# Sag of an ultrathin wafer held at its rim

## Problem

A circular wafer of radius $a$ and uniform thickness $h$ is held horizontally at its rim and sags under its own weight. The rim cannot move, and the wafer is free of stress when flat. Show by two independent methods that in the membrane limit the centre drops by

$$w_0=C(\nu)\,a\left(\frac{\rho g a}{E}\right)^{1/3},\tag{1}$$

where $\rho$ is the density, $g$ the acceleration of gravity, $E$ Young's modulus and $\nu$ Poisson's ratio. Find $C(\nu)$, explain why $h$ is absent, evaluate the sag of a model wafer, and state what each method assumes.

## Premises and notation

A point of the mid-plane at radius $r$ moves outward by $u(r)$ and downward by $w(r)$, so that $w_0=w(0)$. Tensile stress is positive. Both derivations start from six premises.

- **P1.** The wafer is homogeneous, isotropic and linearly elastic, with $0\le\nu\le 1/2$, and is in plane stress.
- **P2.** The deformation is axisymmetric and smooth at the centre.
- **P3.** Slopes and strains are small compared with one.
- **P4.** Bending stiffness is omitted, and the stress is uniform through the thickness.
- **P5.** The rim is pinned: $u(a)=w(a)=0$, with rotation free. There is no pretension.
- **P6.** The load is the wafer's own weight, $\rho g h$ per unit area.

A radial line element $dr$ takes the length $\sqrt{(1+du/dr)^2+(dw/dr)^2}\,dr$, and a circle of radius $r$ takes the radius $r+u$. To leading order under P3, the radial and hoop strains are

$$\varepsilon_r=\frac{du}{dr}+\frac12\left(\frac{dw}{dr}\right)^2,\qquad \varepsilon_\theta=\frac{u}{r}.\tag{2}$$

Hooke's law for plane stress reads

$$E\varepsilon_r=\sigma_r-\nu\sigma_\theta,\qquad E\varepsilon_\theta=\sigma_\theta-\nu\sigma_r.\tag{3}$$

Define the dimensionless quantities $\lambda$, $s$ and $W$ by

$$\lambda=\left(\frac{\rho g a}{E}\right)^{1/3},\qquad s=\frac{r^2}{a^2},\qquad w=a\lambda\,W(s).\tag{4}$$

Equation (1) then states that $W(0)$ is a function of $\nu$ alone. A prime denotes the derivative of a dimensionless function with respect to its argument. Since $2\pi r\,dr=\pi a^2ds$, the area average of a quantity $X$ is $\langle X\rangle=\int_0^1X\,ds$.

## 1. First derivation: force balance and compatibility

### Step 1. Equilibrium

Cut out the central disc of radius $r$. The surrounding material pulls on its edge with the force $h\sigma_r$ per unit length, directed along the deflected surface. The upward component of this force is $-h\sigma_r\,dw/dr$, and its sum round the edge carries the weight of the disc:

$$-2\pi r\,h\sigma_r\frac{dw}{dr}=\pi r^2\rho g h,\qquad\text{so}\qquad \sigma_r\frac{dw}{dr}=-\frac{\rho g r}{2}.\tag{5}$$

The thickness has cancelled, because the section that carries the load and the load itself are both proportional to $h$.

Next take a small element between $r$ and $r+dr$ that subtends the angle $d\theta$. Its two curved faces give the net outward force $d(rh\sigma_r)\,d\theta$. The hoop forces on its two straight faces give the inward force $h\sigma_\theta\,dr\,d\theta$. Gravity has no horizontal component, so

$$\sigma_\theta=\frac{d(r\sigma_r)}{dr}=\sigma_r+r\frac{d\sigma_r}{dr}.\tag{6}$$

### Step 2. Compatibility

Substituting $u=r\varepsilon_\theta$ in the first of equations (2) eliminates the radial displacement:

$$\varepsilon_r-\frac{d(r\varepsilon_\theta)}{dr}=\frac12\left(\frac{dw}{dr}\right)^2.$$

By (3) and (6), the strains are

$$E\varepsilon_r=(1-\nu)\sigma_r-\nu r\frac{d\sigma_r}{dr},\qquad E\varepsilon_\theta=(1-\nu)\sigma_r+r\frac{d\sigma_r}{dr}.$$

When these are inserted, all terms containing $\nu$ cancel and leave

$$r^2\frac{d^2\sigma_r}{dr^2}+3r\frac{d\sigma_r}{dr}=-\frac E2\left(\frac{dw}{dr}\right)^2.$$

Taking the slope from (5) gives one equation for the radial stress:

$$\sigma_r^2\left(\frac{d^2\sigma_r}{dr^2}+\frac3r\frac{d\sigma_r}{dr}\right)=-\frac{E\rho^2g^2}{8}.\tag{7}$$

The condition $u(a)=0$ means that the hoop strain vanishes at the rim. Hence $(1-\nu)\sigma_r+r\,d\sigma_r/dr=0$ at $r=a$.

### Step 3. Removal of the dimensions

Put $\sigma_r=\tfrac14E\lambda^2S(s)$. Because $r\,d/dr=2s\,d/ds$, the bracket in (7) equals $(E\lambda^2/a^2)(sS)''$. With $\lambda^6=\rho^2g^2a^2/E^2$, equation (7), the rim condition and equation (5) become

$$S^2\,(sS)''=-2,\qquad (1-\nu)S(1)+2S'(1)=0,\qquad W'=-\frac1S.\tag{8}$$

The last equation is integrated inward from $W(1)=0$:

$$w_0=a\lambda\int_0^1\frac{ds}{S(s)}.\tag{9}$$

The single parameter left in (8) is $\nu$. Equation (9) therefore has the form (1), with $C=\langle 1/S\rangle$. It remains to construct $S$.

### Step 4. Power series

Let $b=S(0)$ be positive, so that the centre is in tension. Write

$$S=b\,f(t),\qquad t=zs,\qquad z=b^{-3}.$$

The differential equation becomes $f^2(tf)''=-2$ with $f(0)=1$, which is free of parameters. Expand $f=\sum f_nt^n$ and its reciprocal $p=1/f=\sum p_nt^n$, with $f_0=p_0=1$. Equating powers of $t$ in $(tf)''=-2p^2$ and in $fp=1$ gives

$$f_{n+1}=-\frac{2}{(n+1)(n+2)}\sum_{k=0}^{n}p_kp_{n-k},\qquad p_{n+1}=-\sum_{k=1}^{n+1}f_kp_{n+1-k}.\tag{10}$$

Used alternately from $n=0$, these relations yield

$$f=1-t-\frac23t^2-\frac{13}{18}t^3-\frac{17}{18}t^4-\dots,$$

$$p=1+t+\frac53t^2+\frac{55}{18}t^3+\frac{35}{6}t^4+\dots$$

By induction, (10) makes every $p_n$ positive and every $f_n$ with $n\ge1$ negative.

To prove convergence, put $G_N=-\sum_{n=1}^Nf_nt^n$ and suppose that $G_N\le 5t/3$ for $0\le t\le 3/10$, as is true of $G_1=t$. By (10), $(tG_{N+1})''$ consists of the terms up to $t^N$ in the expansion of $2/(1-G_N)^2$. All terms of that expansion are positive, so $(tG_{N+1})''\le 2/(1-5t/3)^2$. Integrating twice from zero and using $5t/3\le1/2$ gives

$$G_{N+1}\le 2t\int_0^1\frac{1-\xi}{(1-\xi/2)^2}\,d\xi=(8\ln2-4)\,t\le\frac53t.$$

The bound thus passes to every $N$. The increasing sequence $G_N$ converges, and $f\ge1/2$ throughout $0\le t\le3/10$.

### Step 5. The rim condition and the coefficient

In terms of $f$, the rim condition is $(1-\nu)f(z)+2zf'(z)=0$, that is,

$$1-\nu=\sum_{n\ge1}(2n+1-\nu)\,|f_n|\,z^n=(3-\nu)z+\frac23(5-\nu)z^2+\dots\tag{11}$$

The right side rises monotonically from zero. At $z=3/10$ its first two terms already add up to $6/5-9\nu/25$, which exceeds $1-\nu$. Equation (11) therefore has a single positive root, and this root lies inside the interval of convergence. Integrating (9) term by term gives

$$\boxed{C=z^{-2/3}\int_0^zp\,dt=z^{1/3}\left(1+\frac z2+\frac59z^2+\frac{55}{72}z^3+\dots\right)}\tag{12}$$

For an assumed Poisson's ratio of 0.3, cutting the series in (11) and (12) after the term $z^N$ gives these values.

| $N$ | $z$ | $C$ |
|---|---|---|
| 2 | 0.20871 | 0.6694 |
| 4 | 0.19639 | 0.6552 |
| 8 | 0.19505 | 0.6535 |
| 12 | 0.19502 | 0.6534 |

All series values quoted below use $N=12$. The first route gives (1) with $C$ = 0.653 at this Poisson's ratio.

### Step 6. The stresses

By (6), the hoop stress is $\sigma_\theta=\tfrac14E\lambda^2(S+2sS')$. At the centre the two stresses are equal:

$$\sigma_0=\frac b4E\lambda^2=\frac b4\left(E\rho^2g^2a^2\right)^{1/3},\tag{13}$$

with $b$ = 1.724 for the same $\nu$. Since the $f_n$ with $n\ge1$ are negative, both stresses fall monotonically towards the rim. There $\sigma_r$ is positive, because $f\ge1/2$, and $\sigma_\theta=\nu\sigma_r$ is not negative. No part of the membrane is compressed, and the stresses, like the sag, are independent of $h$.

## 2. Second derivation: minimum of the potential energy

This route takes the displacements as unknowns and uses none of equations (5) to (13).

### Step 1. The energy and its scaling

Under P1 and P4, the elastic energy per unit area is $h(\sigma_r\varepsilon_r+\sigma_\theta\varepsilon_\theta)/2$. Solving (3) for the stresses and adding the gravitational energy gives

$$\Pi=h\int_0^a\left[\frac{E\left(\varepsilon_r^2+\varepsilon_\theta^2+2\nu\varepsilon_r\varepsilon_\theta\right)}{2(1-\nu^2)}-\rho g w\right]2\pi r\,dr.\tag{14}$$

By the principle of minimum potential energy, the stable equilibrium minimises $\Pi$ among the displacements that satisfy P2 and P5. The thickness multiplies the stretching energy and the gravitational energy alike. A positive overall factor does not move a minimum, so the displacements are independent of $h$.

Use (4) and write $u=\lambda^2r\,V(s)$, with $V(1)=0$. The strains (2) become $\varepsilon_r=\lambda^2e_r$ and $\varepsilon_\theta=\lambda^2e_\theta$, where

$$e_r=V+2sV'+m,\qquad e_\theta=V,\qquad m=2sW'^2.$$

Since $\rho ga\lambda=E\lambda^4$, the two terms of (14) acquire the same prefactor:

$$\Pi=\pi a^2hE\lambda^4J,\qquad J=U-\langle W\rangle,\qquad U=\frac{\langle e_r^2+e_\theta^2+2\nu e_re_\theta\rangle}{2(1-\nu^2)}.\tag{15}$$

Neither $J$ nor the conditions $V(1)=W(1)=0$ contain any parameter but $\nu$. The minimising $W(0)$ is therefore a function $C(\nu)$, and $w_0=a\lambda W(0)$ is equation (1).

### Step 2. Minimisation over the radial displacement

Hold $W$ fixed, and introduce

$$Y=sV,\qquad \Delta=e_r+e_\theta=2Y'+m,\qquad Q(s)=\int_s^1W'(\xi)^2\,d\xi.$$

Then $Y(0)=Y(1)=0$, $Q(1)=0$ and $m=-2sQ'$. Integration by parts gives three identities:

$$\langle m\rangle=2\langle Q\rangle,\qquad \langle mQ\rangle=\langle Q^2\rangle,\qquad \langle mV\rangle=2\langle QY'\rangle=\langle Q\Delta\rangle-\langle Q^2\rangle.$$

The quadratic form in $U$ equals $\Delta^2-2(1-\nu)e_re_\theta$. In the product $e_re_\theta=(sV^2)'+mV$, the first term averages to zero because $V(1)=0$. Therefore

$$2(1-\nu^2)U=\langle\Delta^2\rangle-2(1-\nu)\langle Q\Delta\rangle+2(1-\nu)\langle Q^2\rangle,$$

and completing the square gives

$$2(1-\nu^2)U=\left\langle[\Delta-(1-\nu)Q]^2\right\rangle+(1-\nu^2)\langle Q^2\rangle.$$

The end conditions on $Y$ impose one constraint on $\Delta$, namely $\langle\Delta\rangle=\langle m\rangle=2\langle Q\rangle$. The expression in square brackets thus has the fixed mean $(1+\nu)\langle Q\rangle$. A function of given mean has the least mean square when it is constant, so the least value of the first term is $(1+\nu)^2\langle Q\rangle^2$. The energy is now a functional of the deflection alone:

$$J=\frac12\left[\langle Q^2\rangle+\kappa\langle Q\rangle^2\right]-\langle W\rangle,\qquad \kappa=\frac{1+\nu}{1-\nu}.\tag{16}$$

At each $s$, $Q$ is a non-negative convex functional of $W$, so $Q^2$ is convex too. The mean $\langle Q\rangle=\langle sW'^2\rangle$ is non-negative and strictly convex, and so is its square. The load term is linear. Hence $J$ is strictly convex, and a stationary point within any linear family of shapes is the unique minimum in that family.

### Step 3. Minimisation over the amplitude

Write $W=A\varphi(s)$ with a chosen shape $\varphi$ that vanishes at the rim. Since $Q$ is quadratic in $A$,

$$J=\tfrac12KA^4-LA,$$

where $K$ is the square bracket of (16) evaluated for $\varphi$, and $L=\langle\varphi\rangle$. The stretching energy is quartic in the amplitude and the gravitational energy is linear, which is the origin of the cube root in (1). Setting $dJ/dA=0$ gives

$$A=\left(\frac{L}{2K}\right)^{1/3},\qquad C=A\,\varphi(0),\qquad J=-\frac34LA=-\frac34\langle W\rangle.\tag{17}$$

The best shape in a family is thus the one with the largest $L^4/K$.

### Step 4. One-term shape

Take the paraboloid $\varphi=1-s$. For unit amplitude $Q=1-s$, so $\langle Q\rangle=1/2$, $\langle Q^2\rangle=1/3$ and $L=1/2$. Then

$$K=\frac13+\frac\kappa4=\frac{7-\nu}{12(1-\nu)},\qquad C_{\mathrm I}=\left[\frac{3(1-\nu)}{7-\nu}\right]^{1/3}.\tag{18}$$

At $\nu$ = 0.3 this is $C_{\mathrm I}$ = 0.6793.

### Step 5. Two-term shape

Give the slope one more degree of freedom by setting $-\varphi'=1+\beta s$. For unit amplitude,

$$\varphi=(1-s)+\frac\beta2(1-s^2),\qquad Q=(1-s)+\beta(1-s^2)+\frac{\beta^2}{3}(1-s^3).$$

Averaging these polynomials gives $L=1/2+\beta/3$ and

$$K=\frac13+\frac56\beta+\frac56\beta^2+\frac7{18}\beta^3+\frac1{14}\beta^4+\kappa\left(\frac12+\frac23\beta+\frac14\beta^2\right)^2.$$

The ratio $L^4/K$ is stationary when $K=\tfrac18(3+2\beta)\,dK/d\beta$. The quartic terms cancel in this condition, which reduces to the cubic

$$\kappa\beta\left(1+\frac43\beta+\frac12\beta^2\right)+\beta^2+\frac{10}{21}\beta^3=1.\tag{19}$$

For positive $\beta$ the left side rises monotonically from zero, and it exceeds one at $\beta=1$. There is therefore a single positive root, which by convexity is the minimum of the family. From (17),

$$\boxed{C_{\mathrm{II}}=\left(1+\frac\beta2\right)\left(\frac{L}{2K}\right)^{1/3}}\tag{20}$$

At $\nu$ = 0.3, the root is $\beta$ = 0.3208, with $K$ = 1.716 and $L$ = 0.6069. The second route gives (1) with $C_{\mathrm{II}}$ = 0.6514.

## 3. Agreement of the two routes

The series (12) and the trial shapes (18) and (20) give the following coefficients.

| $\nu$ | $C$, series | $C_{\mathrm I}$ | $C_{\mathrm{II}}$ |
|---|---|---|---|
| 0 | 0.7183 | 0.7539 | 0.7146 |
| 0.2 | 0.6774 | 0.7067 | 0.6748 |
| 0.3 | 0.6534 | 0.6793 | 0.6514 |
| 0.4 | 0.6263 | 0.6485 | 0.6247 |

In each row the two-term value differs from the series value by less than one per cent.

The two-term curve $C_{\mathrm{II}}$ runs just below the series (12), and the paraboloid's $C_{\mathrm I}$ clearly above it, when the three coefficients are plotted against their only parameter over the range $0\le\nu\le1/2$. All three fall steadily as $\nu$ grows. Both gaps are widest at $\nu=0$, where $C_{\mathrm I}$ is 5.0 per cent too high and $C_{\mathrm{II}}$ only 0.5 per cent too low.

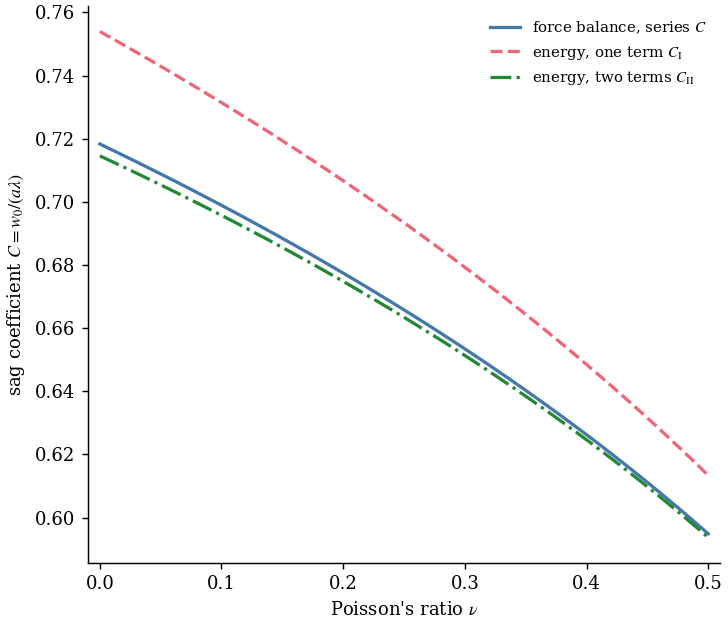

With the shape left unrestricted, the two routes coincide. To show this, vary the slope $y=-W'$ in (16), using $\langle W\rangle=\langle sy\rangle$ and $\delta Q=2\int_s^1y\,\delta y\,d\xi$. After the order of integration is exchanged, $\delta J=0$ requires

$$2y\left[\int_0^sQ\,d\xi+\kappa\langle Q\rangle s\right]=s.\tag{21}$$

For the solution of (8), $y=1/S$ and $(sS)''=-2y^2=2Q'$. Integration gives $(sS)'=2Q+k$ with a constant $k$, whence $S(1)=2\langle Q\rangle+k$ and $S'(1)=-2\langle Q\rangle$. The rim condition in (8) fixes $k=2\kappa\langle Q\rangle$. A second integration shows that $sS$ is twice the bracket in (21), so (21) is satisfied. The series solution is a stationary point of a strictly convex functional and is therefore its unique minimum.

Since $J=-\tfrac34\langle W\rangle$ at every optimised amplitude, a trial shape gives a lower bound on the mean sag. At $\nu$ = 0.3, the values of $\langle W\rangle$ are 0.339639 for one term, 0.340682 for two terms and 0.340693 for the series, in the required order. The centre value obeys no such bound: $C_{\mathrm I}$ lies above the series value and $C_{\mathrm{II}}$ below it.

## 4. A model wafer

Take a model semiconductor wafer of diameter 150 mm and thickness 10 µm, with $g$ = 9.81 m/s². Its assumed parameters are $E$ = 100 GPa, $\rho$ = 5000 kg/m³ and $\nu$ = 0.3. Equations (4), (9) and (13) give these results for the model.

| Quantity | Formula | Value |
|---|---|---|
| Load parameter | $\lambda$ | 0.00333 |
| Centre sag | $Ca\lambda$ | 163 µm |
| Sag over thickness | $w_0/h$ | 16.3 |
| Centre stress | $bE\lambda^2/4$ | 0.477 MPa |
| Slope at the rim | $2\lambda/S(1)$ | 0.00499 |
| Weight | $\pi a^2\rho gh$ | 8.67 mN |

Halving the thickness halves the weight and halves the tension $h\sigma_r$ that carries it, leaving the sag and the stress unchanged. Doubling the diameter multiplies the sag by $2^{4/3}$ = 2.52 and the stress by $2^{2/3}$ = 1.59.

## 5. What each route assumes

### Premises common to both

**Isotropy and symmetry (P1, P2).** These reduce the elasticity to the two constants $E$ and $\nu$ and the fields to functions of $r$. The uniqueness proved above is uniqueness among axisymmetric deformations.

**Small slopes (P3).** The solution has $dw/dr$ of order $\lambda$ and $du/dr$ of order $\lambda^2$, so the strains (2) are of order $\lambda^2$. The next terms in the expansion of the line element are $-\tfrac12(du/dr)(dw/dr)^2-\tfrac18(dw/dr)^4$, of order $\lambda^4$. P3 thus requires $\lambda\ll1$. In the model wafer the slope is greatest at the rim, where it is below $1/100$.

**No bending (P4).** The paraboloid of amplitude $w_0$ satisfies the pinned rim condition and allows the two elastic energies to be compared. By (15) and (18), its stretching energy is

$$\Pi_s=\frac{\pi(7-\nu)Ehw_0^4}{24(1-\nu)a^2}.$$

Both of its principal curvatures have the magnitude $2w_0/a^2$. In Kirchhoff plate theory, with the rigidity $D=Eh^3/[12(1-\nu^2)]$, its bending energy per unit area is $D(1+\nu)(2w_0/a^2)^2$. Hence

$$\Pi_b=\frac{\pi Eh^3w_0^2}{3(1-\nu)a^2},\qquad \frac{\Pi_b}{\Pi_s}=\frac{8}{7-\nu}\left(\frac{h}{w_0}\right)^2.\tag{22}$$

For this shape, omitting bending amounts to $w_0\gg h$. Minimising $\Pi_s+\Pi_b-\tfrac12\pi a^2\rho ghw_0$ with the bending term kept gives

$$w_0^3+\frac{4h^2}{7-\nu}\,w_0=(C_{\mathrm I}a\lambda)^3.$$

The thickness reappears through the bending term, which lowers the one-term sag of the model wafer by 0.069 per cent. Together, P3 and P4 set the range of (1) as $h/a\ll\lambda\ll1$.

**Fixed rim and no pretension (P5).** The fixed rim enters the first route as $\varepsilon_\theta(a)=0$ and the second as the constraint $\langle\Delta\rangle=2\langle Q\rangle$. A uniform pretension $\sigma_p$ would add the energy $h\sigma_p(\varepsilon_r+\varepsilon_\theta)$ per unit area, or $\pi h\sigma_pw_0^2$ in total for the paraboloid. This term is proportional to $h$, so the thickness would still cancel. It is quadratic in the amplitude, so the cube-root law would be lost. At the one-term sag of the model wafer it equals $\Pi_s$ for $\sigma_p$ = 0.20 MPa.

**Self-weight (P6).** The cancellation needs a load proportional to $h$. An added uniform downward load $q$ per unit area replaces $\rho g$ in (1) by $\rho g+q/h$, and the sag then depends on the thickness.

### Assumptions of the first route

The first route assumes that forces balance on every element and that the stress is a power series in $r^2$ with tension at the centre. It prescribes no shape and uses no energy principle. Convergence of the series and the existence of a single positive root of (11) were proved. The form (1) follows from the scaled equations (8) before any truncation, and the truncation order $N$ affects the numerical value of $C$ alone. Force balance establishes an equilibrium; its stability against axisymmetric disturbances follows from the energy argument of Section 3.

### Assumptions of the second route

The second route assumes that the wafer stores its work as elastic energy, that gravity acts as a conservative load, and that the equilibrium is a minimum of (14). The form (1) follows from the scaling (15) without a trial shape, and the radial displacement is eliminated without approximation. The numbers $C_{\mathrm I}$ and $C_{\mathrm{II}}$ rest on the further restriction of $W$ to a polynomial of first or second degree in $s$. Such a shape satisfies the equilibrium condition (21) in a weighted average for each free coefficient, and it bounds the mean sag from below.